Langmuir-Hinshelwood rate law for polysilicon from silane with hydrogen inhibition

1. Premises and conventions

Polycrystalline silicon grows from silane by the overall reaction

SiH₄ → Si(film) + 2 H₂.

The derivation rests on the following premises.

(a) The growing surface has N equivalent sites per unit area. Each site is vacant, holds one silane molecule, or holds one hydrogen atom. The fractions of sites in these three states are θ_v, θ_S and θ_H.

(b) Silane adsorbs as a whole molecule on one vacant site. Hydrogen adsorbs dissociatively on two neighbouring vacant sites and desorbs by recombination of two neighbouring hydrogen atoms.

(c) Adsorbed species do not interact, and the occupations of neighbouring sites are uncorrelated. The rate coefficients are therefore independent of coverage, and the probability that both sites of a pair are in a given state is the square of the corresponding coverage.

(d) An adsorbed silane molecule decomposes irreversibly. It leaves one silicon atom in the film and releases two H₂ molecules to the gas. The site it occupied is replaced by one vacant site on the new surface, so N stays constant.

(e) Decomposition is slow compared with silane desorption. Section 3 states this condition as a limit.

(f) The surface is isothermal and stationary, and the film has a constant number density n_Si of silicon atoms. No film forms by any other path.

The partial pressures at the surface are p_S for silane and p_H2 for molecular hydrogen. The growth rate R is the film thickness added per unit time. The coefficient k is the number of silane molecules decomposed per unit area and time when θ_S = 1. The adsorption constants K_S and K_H have the dimension of an inverse pressure.

2. Surface balances

Silane needs one vacant site, so its adsorption rate per unit area is α_S p_S θ_v. Its desorption rate is δ_S θ_S, where δ_S is the areal desorption rate at full silane coverage. Its decomposition rate is k θ_S. The number of adsorbed silane molecules per unit area, N θ_S, therefore obeys

N dθ_S/dt = α_S p_S θ_v − δ_S θ_S − k θ_S.   (1)

An H₂ molecule needs a vacant pair. By premise (c), the fraction of neighbouring pairs with both sites vacant is θ_v², and the fraction with both sites holding hydrogen is θ_H². With the number of pairs per unit area absorbed into the coefficients, H₂ adsorbs at the rate α_H p_H2 θ_v² and desorbs at the rate δ_H θ_H². Each event changes the number of adsorbed hydrogen atoms by two:

N dθ_H/dt = 2(α_H p_H2 θ_v² − δ_H θ_H²).   (2)

Decomposition does not appear in equation (2), because premise (d) sends its hydrogen to the gas as H₂. This hydrogen acts on the surface through p_H2.

Every site is in one of the three states, so

θ_v + θ_S + θ_H = 1.   (3)

The adsorption constants are defined by

K_S = α_S/δ_S,   K_H = α_H/δ_H.   (4)

3. Coverages

In the stationary state the left side of equation (2) vanishes. Division by δ_H gives

θ_H² = K_H p_H2 θ_v².   (5)

Coverages are not negative, so the positive root applies:

θ_H = √(K_H p_H2) θ_v.   (6)

The square root comes from the two sites taken up by one molecule. Equation (6) is the dissociative adsorption equilibrium of hydrogen.

The stationary form of equation (1) is α_S p_S θ_v = (δ_S + k) θ_S. With the ratio

ε = k/δ_S,   (7)

division by δ_S gives

θ_S = K_S p_S θ_v/(1 + ε).   (8)

Two abbreviations shorten the next steps:

a = K_S p_S,   g = √(K_H p_H2).   (9)

Insertion of equations (6) and (8) into equation (3) yields

θ_v [1 + a/(1 + ε) + g] = 1.   (10)

Solving for θ_v and inserting the result into equation (8) gives the silane coverage at finite ε:

θ_S = a/[(1 + ε)(1 + g) + a].   (11)

Premise (e) is the limit ε → 0. In this limit equation (8) becomes the adsorption equilibrium θ_S = K_S p_S θ_v, and the three coverages are

θ_v = 1/(1 + a + g),   (12)

θ_S = a/(1 + a + g),   (13)

θ_H = g/(1 + a + g).   (14)

Their sum is 1, as equation (3) requires.

The error made by taking the limit follows from equations (11) and (13). The ratio of the coverage at finite ε to its limiting value is (1 + a + g)/[(1 + ε)(1 + g) + a]. Subtracting this ratio from 1 gives the relative shortfall

Δ = ε(1 + g)/[(1 + ε)(1 + g) + a].   (15)

Since a is not negative, omitting it from the denominator cannot lower the fraction. Hence Δ ≤ ε/(1 + ε) < ε for every positive ε. The condition ε ≪ 1 therefore suffices for a small relative error at any pair of partial pressures.

4. Growth rate

During a time dt, the number of silicon atoms deposited on an area A is k θ_S A dt, because each decomposed silane molecule supplies one atom. A film layer of thickness R dt on the same area contains n_Si A R dt atoms. Equating the two numbers gives

R = k θ_S/n_Si.   (16)

With equations (9) and (13), this becomes the rate law

R = k K_S p_S/(n_Si [1 + K_S p_S + √(K_H p_H2)]).   (17)

The three terms in the bracket are proportional to the numbers of vacant, silane-covered and hydrogen-covered sites. Hydrogen enters the denominator alone: it takes sites from silane without changing the decomposition rate of a silane molecule that is already adsorbed.

5. Reaction orders and limits

The local reaction order in a gas is the derivative of ln R with respect to the logarithm of its partial pressure, with the other partial pressure held fixed. From equation (17),

ln R = ln(k/n_Si) + ln a − ln(1 + a + g).   (18)

Since a is proportional to p_S, the silane order is

m_S = 1 − a/(1 + a + g) = 1 − θ_S.   (19)

Since g is proportional to the square root of p_H2, a change d ln p_H2 gives d ln g = ½ d ln p_H2. The hydrogen order is therefore

m_H = −½ g/(1 + a + g) = −θ_H/2.   (20)

The silane order lies between 0 and 1, and the hydrogen order lies between −½ and 0. Three limits of equation (17) follow:

For a + g ≪ 1, the surface is nearly vacant and R → k K_S p_S/n_Si.

For a ≫ 1 + g, silane fills the surface and R → k/n_Si.

For g ≫ 1 + a, hydrogen fills the surface and R → k K_S p_S/[n_Si √(K_H p_H2)].

In the last limit, a fourfold hydrogen pressure at fixed silane pressure halves the growth rate.

6. Partial pressures along the tube

The rate law needs the two partial pressures at the place where the film grows. They follow from the silane conversion under these further premises: the feed is undiluted silane; the gas is ideal and its total pressure P is constant; the flow is stationary; both gases move along the tube with the same mean velocity; and the composition is uniform over each cross-section up to the surface.

Let F be the molar flow of silane at the inlet and X the fraction of it that has decomposed before the gas reaches a given cross-section. The remaining silane flow is F(1 − X). Each decomposed molecule gives two H₂ molecules, so the hydrogen flow is 2FX. The total flow is

F(1 − X) + 2FX = F(1 + X).   (21)

At a common velocity, the mole fractions equal the ratios of the flows. Multiplication by P gives

p_S = P(1 − X)/(1 + X),   p_H2 = 2PX/(1 + X).   (22)

The two partial pressures add up to P. The factor 1 + X in the denominators expresses the increase in the number of gas molecules: at constant total pressure, this increase lowers p_S further than consumption alone.

With the dimensionless constants

σ = K_S P,   η = K_H P,   (23)

insertion of equation (22) into equation (17) and multiplication of numerator and denominator by 1 + X give

R(X) = (k/n_Si) σ(1 − X)/Q(X),   (24)

Q(X) = 1 + X + σ(1 − X) + √[2ηX(1 + X)].   (25)

The last term of Q follows from (1 + X)√[2ηX/(1 + X)] = √[2ηX(1 + X)].

At the inlet X = 0 and Q = 1 + σ, so R(0) = (k/n_Si) σ/(1 + σ). The ratio of the local rate to the inlet rate is

R(X)/R(0) = (1 − X)(1 + σ)/Q(X).   (26)

This ratio separates into two factors, R(X)/R(0) = D B, with

D = (1 − X)(1 + σ)/[1 + X + σ(1 − X)],   (27)

B = [1 + X + σ(1 − X)]/Q(X).   (28)

The depletion factor D is the ratio that results for K_H = 0, when the fall of the silane pressure acts alone. The blocking factor B is the further reduction by adsorbed hydrogen at the local silane pressure.

The change of the rate along the tube follows from the reaction orders. Equation (22) gives d ln p_S/dX = −2/(1 − X²) and d ln p_H2/dX = 1/[X(1 + X)]. With equations (19) and (20),

d ln R/dX = −2(1 − θ_S)/(1 − X²) − θ_H/[2X(1 + X)].   (29)

Both terms are negative for 0 < X < 1 and positive K_S and K_H. The growth rate therefore falls steadily as conversion increases.

Near the inlet, expansion of equation (26) in powers of √X gives

R(X)/R(0) = 1 − √(2ηX)/(1 + σ) + O(X).   (30)

The first decrease is proportional to √X and comes from hydrogen blocking, because depletion starts with a term proportional to X. This behaviour is a consequence of dissociative adsorption together with a feed free of hydrogen.

7. Numerical illustration: the tail end of the tube

A model tube is fed with undiluted silane at a total pressure of 50 Pa. At its tail end, 40 percent of the silane has turned into film and hydrogen. The model uses these assumed parameters at its deposition temperature:

k = 3 × 10¹⁵ cm⁻² s⁻¹ (assumed)
δ_S = 3 × 10¹⁷ cm⁻² s⁻¹ (assumed)
K_S = 0.01 Pa⁻¹ (assumed)
K_H = 0.02 Pa⁻¹ (assumed)
n_Si = 5 × 10²² cm⁻³ (assumed)

Equation (22) gives the partial pressures at the tail end:

p_S = 21.4 Pa,   p_H2 = 28.6 Pa.

The two adsorption terms are

K_S p_S = 0.214,   √(K_H p_H2) = 0.756.

Their sum with 1 is the bracket of the rate law, 1.97. Equations (12) to (14) then give the coverages

θ_v = 0.508,   θ_S = 0.109,   θ_H = 0.384.

Hydrogen thus holds more sites than silane at the tail end. The rate at full silane coverage is k/n_Si = 0.600 nm/s, and multiplication by θ_S gives the local growth rate

R = 0.0653 nm/s.

At the inlet p_S = P and p_H2 = 0, so the same law gives R(0) = 0.200 nm/s. The tail-end rate is 32.6 percent of the inlet rate.

The two causes of this drop are separated by equations (27) and (28). The depletion factor is D = 0.529, and the blocking factor is B = 0.616. Their product is the rate ratio 0.326. In this model, depletion reduces the rate by the larger factor, and hydrogen blocking reduces it further.

Hydrogen blocking lowers the growth rate already at small conversions, where the curve for depletion alone is still nearly flat; towards full conversion, depletion brings both curves to zero. The local rate R is plotted against the silane conversion X on a logarithmic scale, for K_H = 0.02 Pa⁻¹ and for K_H = 0, with P = 50 Pa and the other parameters of the model tube held fixed.

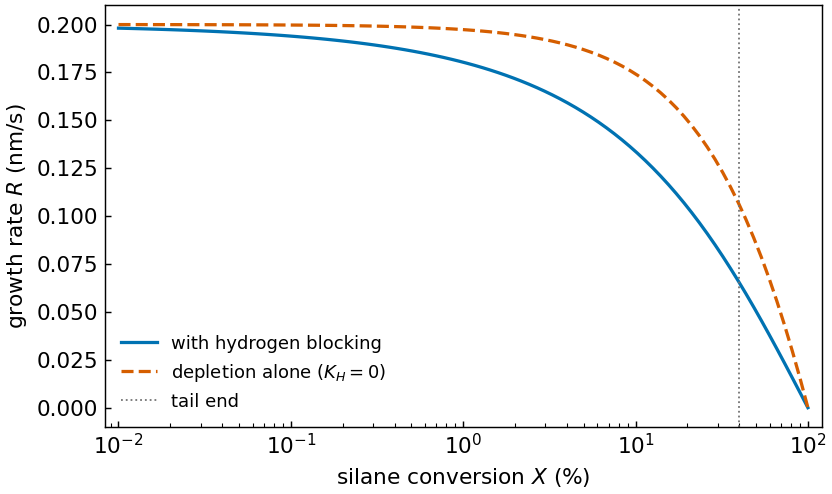

The assumed k and δ_S give ε = 0.0100. By equation (15), the stationary rate at the tail end lies 0.88 percent below the value from the rate law. The slow-decomposition premise therefore changes the calculated tail-end rate by less than one percent.

The growth rate at the tail end of the model tube is 0.0653 nm/s.